\section*{Minimum noise factor of a field-effect transistor with gate and source resistance}

\subsection*{Result}

A field-effect transistor in common-source connection has transconductance $g_m$, gate--source capacitance $C$, ohmic gate resistance $R_g$ and ohmic source resistance $R_s$. Its channel noise current has the one-sided spectral density $4kT_0Pg_m$, where $P>0$ is a dimensionless noise coefficient. The ohmic resistances and the signal source are at the reference temperature $T_0$. Define
\begin{equation}
R=R_g+R_s,\qquad f_T=\frac{g_m}{2\pi C},\qquad
u=\frac{f}{f_T}\sqrt{P g_m R}.
\label{eq:defs}
\end{equation}
Under the premises listed below, the smallest noise factor that any passive source impedance can give at frequency $f$ is
\begin{equation}
F_{\min}=\left(u+\sqrt{1+u^2}\right)^2 .
\label{eq:closed}
\end{equation}
For $u\ll 1$ this becomes, to first order in $u$,
\begin{equation}
F_{\min}\simeq 1+2\,\frac{f}{f_T}\sqrt{P g_m\,(R_g+R_s)} .
\label{eq:first}
\end{equation}
Fukui's formula has the form
\begin{equation}
F_{\min}=1+K\,\frac{f}{f_T}\sqrt{g_m\,(R_g+R_s)}
\label{eq:fukui}
\end{equation}
with an empirical factor $K$. Comparison of the terms linear in $f$ identifies this factor as
\begin{equation}
K=2\sqrt{P}.
\label{eq:K}
\end{equation}
The small quantity is $u$. If $Pg_mR\le 1$, then $u\le f/f_T$, and the condition $f\ll f_T$ is sufficient for $u\ll1$.

The minimum is reached at the source impedance $r_{\rm opt}+jX_{\rm opt}$ with
\begin{equation}
r_{\rm opt}=\frac{f_T}{f}\sqrt{\frac{R}{P g_m}}\,\sqrt{1+u^2},\qquad
X_{\rm opt}=\frac{1}{2\pi f C}.
\label{eq:opt}
\end{equation}

\subsection*{Premises and conventions}

\begin{enumerate}
\item \emph{Circuit.} The transistor is linear for small signals at a fixed bias. Phasors vary as $e^{j\omega t}$ with $\omega=2\pi f$ and $f>0$. The resistance $R_g$ leads from the gate terminal to the internal gate, $C$ connects the internal gate to the internal source, and $R_s$ leads from the internal source to ground. A controlled current $g_m v$ flows from the drain to the internal source, where $v$ is the voltage across $C$. The model contains no gate--drain capacitance, no output conductance and no lead inductance, and $g_m$ does not depend on frequency.

\item \emph{Noise.} Spectral densities are one-sided. The two resistances carry Nyquist voltages $e_g$ and $e_s$ in their classical form, with densities $4kT_0R_g$ and $4kT_0R_s$. The channel noise current $i_n$ flows in parallel with the controlled current and has density $4kT_0Pg_m$. These three noise sources are mutually uncorrelated. Any further gate noise, including the noise which the channel induces in the gate, is set to zero.

\item \emph{Signal source.} The source has impedance $Z=r+jX$ with $r>0$. Its noise voltage $e_0$ has density $4kT_0r$ with $T_0=290$~K, and it is uncorrelated with the noise of the transistor.

\item \emph{Noise factor.} $F$ is the total noise density at the output divided by the part of it that comes from $e_0$. Noise of the load is not counted. By Norton's theorem, every contribution reaches a given load through the short-circuit drain current and one common transfer factor. This factor cancels in the ratio, so $F$ may be calculated with the drain short-circuited to ground.

\item \emph{Transit frequency.} $f_T$ is the frequency at which the magnitude of the short-circuit current gain equals one.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: drain current.}
The current into the gate is $i_g=j\omega C v$, and the current into the drain is
\begin{equation}
i_d=g_m v+i_n .
\label{eq:id}
\end{equation}
By Kirchhoff's current law, the sum $i_g+i_d$ flows through $R_s$ to ground. The polarities of the noise voltages are chosen so that all three act in the same sense around the input loop. This choice does not affect the result, because the voltages are uncorrelated and enter through their densities. With $e=e_0+e_g+e_s$, Kirchhoff's voltage law for the loop reads
\begin{equation}
e=j\omega C(Z+R_g)\,v+v+R_s\left(j\omega C v+g_m v+i_n\right).
\label{eq:loop}
\end{equation}
Collecting the terms in $v$ gives
\begin{equation}
v=\frac{e-R_s i_n}{D},\qquad D=1+g_mR_s+j\omega C(Z+R).
\label{eq:v}
\end{equation}
Insertion into \eqref{eq:id} gives
\begin{equation}
i_d=\frac{g_m}{D}\left[e+\frac{D-g_mR_s}{g_m}\,i_n\right]
=\frac{g_m}{D}\left[e_0+e_g+e_s+\frac{1+j\omega C(Z+R)}{g_m}\,i_n\right].
\label{eq:idfull}
\end{equation}
The factor $g_m/D$ is common to all contributions and cancels in $F$. In the bracket, $R_g$ and $R_s$ enter the coefficient of $i_n$ through their sum $R$, and the densities of $e_g$ and $e_s$ add up to $4kT_0R$. The noise factor therefore depends on the two resistances through $R$ alone.

\paragraph{Step 2: transit frequency.}
Without noise, \eqref{eq:id} gives the short-circuit current gain
\begin{equation}
\frac{i_d}{i_g}=\frac{g_m}{j\omega C}.
\label{eq:h21}
\end{equation}
Its magnitude is one at $\omega=g_m/C$. This confirms the expression for $f_T$ in \eqref{eq:defs}, and it also gives
\begin{equation}
\omega C=g_m\,\frac{f}{f_T}.
\label{eq:wc}
\end{equation}

\paragraph{Step 3: noise factor for an arbitrary source.}
Since the sources are uncorrelated, the densities of the terms in the bracket of \eqref{eq:idfull} add. Division by $4kT_0r$ gives
\begin{equation}
F=1+\frac{R}{r}+\frac{P}{g_m r}\left|1+j\omega C(r+R+jX)\right|^2 .
\label{eq:F1}
\end{equation}
The squared magnitude is
\begin{equation}
(1-\omega C X)^2+(\omega C)^2(r+R)^2
=(\omega C)^2\left[(X-X_{\rm opt})^2+(r+R)^2\right],
\label{eq:mod}
\end{equation}
with $X_{\rm opt}=1/(\omega C)$. Let
\begin{equation}
a=\frac{P(\omega C)^2}{g_m}=P g_m\left(\frac{f}{f_T}\right)^2,
\qquad\text{so that}\qquad aR=u^2 .
\label{eq:a}
\end{equation}
Then
\begin{equation}
F=1+\frac{R}{r}+\frac{a}{r}\left[(r+R)^2+(X-X_{\rm opt})^2\right].
\label{eq:F2}
\end{equation}

\paragraph{Step 4: minimum over the source impedance.}
Expanding $(r+R)^2$ and collecting powers of $r$ gives
\begin{equation}
F=1+2aR+ar+\frac{R+aR^2}{r}+\frac{a}{r}(X-X_{\rm opt})^2 .
\label{eq:F3}
\end{equation}
Define the positive number $r_{\rm opt}$ by
\begin{equation}
r_{\rm opt}^2=R^2+\frac{R}{a}=\frac{R}{a}\,(1+u^2).
\label{eq:ropt}
\end{equation}
With \eqref{eq:a}, this is the resistance stated in \eqref{eq:opt}. It satisfies $R+aR^2=a\,r_{\rm opt}^2$, and completing the square yields
\begin{equation}
ar+\frac{a\,r_{\rm opt}^2}{r}=2a\,r_{\rm opt}+\frac{a}{r}(r-r_{\rm opt})^2 .
\label{eq:square}
\end{equation}
Hence
\begin{equation}
F=F_{\min}+\frac{a}{r}\left[(r-r_{\rm opt})^2+(X-X_{\rm opt})^2\right],
\qquad F_{\min}=1+2aR+2a\,r_{\rm opt}.
\label{eq:F4}
\end{equation}
Because $a>0$ and $r>0$, the added term is never negative, and it vanishes at $r=r_{\rm opt}$, $X=X_{\rm opt}$ and nowhere else. This point is therefore the unique global minimum.

From \eqref{eq:a} and \eqref{eq:ropt},
\begin{equation}
a\,r_{\rm opt}=\sqrt{aR\,(1+u^2)}=u\sqrt{1+u^2}.
\label{eq:aropt}
\end{equation}
The minimum is then
\begin{equation}
F_{\min}=1+2u^2+2u\sqrt{1+u^2}=\left(u+\sqrt{1+u^2}\right)^2,
\label{eq:Fmin}
\end{equation}
which proves \eqref{eq:closed}.

\paragraph{Step 5: first order and remainder.}
For $u>0$ the inequality
\begin{equation}
1<\sqrt{1+u^2}<1+\frac{u^2}{2}
\label{eq:ineq}
\end{equation}
holds, since the square of the right-hand side is $1+u^2+u^4/4$. Inserted into \eqref{eq:Fmin}, it bounds the remainder:
\begin{equation}
2u^2<F_{\min}-(1+2u)<2u^2+u^3 .
\label{eq:bound}
\end{equation}
The remainder is of second order in $u$, which proves \eqref{eq:first}. At fixed $P$, $g_m$ and $R$, the coefficient linear in frequency follows from
\begin{equation}
\lim_{f\to0}\frac{F_{\min}-1}{(f/f_T)\sqrt{g_mR}}=2\sqrt{P}.
\label{eq:limit}
\end{equation}
The same limit taken in \eqref{eq:fukui} is $K$, which proves \eqref{eq:K}. \hfill$\square$

\subsection*{Consequences}

\paragraph{Origin of the factor 2.}
At the optimum source, the ohmic resistances contribute
\begin{equation}
\frac{R}{r_{\rm opt}}=\frac{u}{\sqrt{1+u^2}}
\label{eq:share}
\end{equation}
to $F_{\min}-1$. To first order this equals $u$. The total is $2u$ to the same order, so the channel contributes the other $u$. The optimum thus balances the two contributions: a larger $r$ reduces the ohmic share $R/r$ and raises the channel share, which grows as $ar$ for $r\gg R$.

\paragraph{Channel noise referred to another temperature.}
If the channel density is written as $4kTPg_m$ with $T\ne T_0$, while the resistances and the source stay at $T_0$, the channel term in \eqref{eq:F1} acquires the factor $T/T_0$. All later steps then hold with $P$ replaced by $PT/T_0$, and the identification becomes
\begin{equation}
K=2\sqrt{\frac{PT}{T_0}} .
\label{eq:KT}
\end{equation}
Equation \eqref{eq:K} thus belongs to the convention $T=T_0$.

\paragraph{Noise figure.}
Since $\ln\left(u+\sqrt{1+u^2}\right)=\operatorname{arsinh}u$, the minimum in decibels is
\begin{equation}
10\log_{10}F_{\min}=\frac{20}{\ln 10}\,\operatorname{arsinh}u .
\label{eq:dB}
\end{equation}

\subsection*{Numerical illustration: a GaAs MESFET model}

A model GaAs MESFET has gate length $L=1$~\textmu m and operates at $f=4$~GHz. The static dielectric constant of GaAs is $\varepsilon_r=12.87$ (compiled value at 300~K, Rakita 2019), and it is taken over unchanged for the model at $T_0$. The remaining parameters are assumed: gate width $W=300$~\textmu m, uniform depletion depth $d=100$~nm, carrier velocity $v_d=100$~km/s everywhere under the gate, noise coefficient $P=1.5$, and resistances $R_g=2$~$\Omega$ and $R_s=4$~$\Omega$.

The gate is treated as a parallel-plate capacitor without edge fields, so that
\begin{equation}
C=\frac{\varepsilon_r\varepsilon_0LW}{d}.
\label{eq:C}
\end{equation}
A small change $\delta V$ of the gate voltage changes the mobile charge under the gate by the magnitude $C\,\delta V$, spread over the length $L$. The current is the mobile charge per unit length times $v_d$. Therefore
\begin{equation}
g_m=\frac{Cv_d}{L},\qquad f_T=\frac{v_d}{2\pi L}.
\label{eq:gm}
\end{equation}
The model values are $C=0.342$~pF, $g_m=34.2$~mA/V and $f_T=15.9$~GHz. They give $f/f_T=0.251$ and $\sqrt{Pg_mR}=0.555$, hence $u=0.139$. The Fukui factor of the model is $K=2\sqrt{P}=2.45$.

\begin{center}
\begin{tabular}{lcc}
\hline
Expression & $F_{\min}$ & Noise figure (dB)\\
\hline
First order, \eqref{eq:first} & 1.279 & 1.07\\
Closed form, \eqref{eq:closed} & 1.320 & 1.21\\
\hline
\end{tabular}
\end{center}

The closed form exceeds the first-order value by 0.0416, which lies between the bounds $2u^2=0.0389$ and $2u^2+u^3=0.0416$ of \eqref{eq:bound}. The minimum requires the source impedance $r_{\rm opt}+jX_{\rm opt}$ with $r_{\rm opt}=43.5$~$\Omega$ and $X_{\rm opt}=116$~$\Omega$. These results belong to the model with its assumed parameters.

The plot below shows both expressions for $F_{\min}$ against frequency, with $P=1.5$, $R_g=2$~$\Omega$, $R_s=4$~$\Omega$ and the model values of $g_m$ and $f_T$ held fixed. The two curves nearly coincide at low frequency, and the closed form then rises increasingly above the first-order line. At $f=f_T$ the closed form gives 2.88, while the first-order expression gives only 2.11.

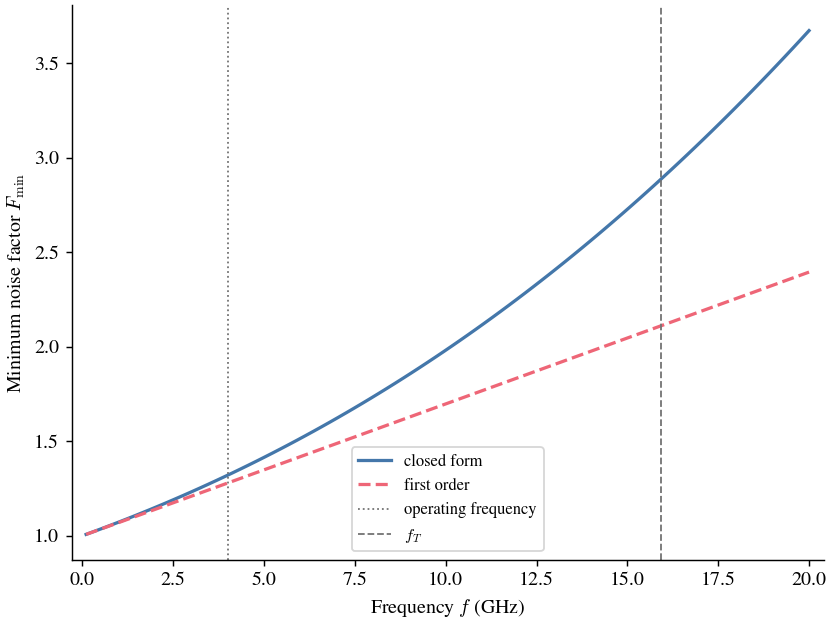

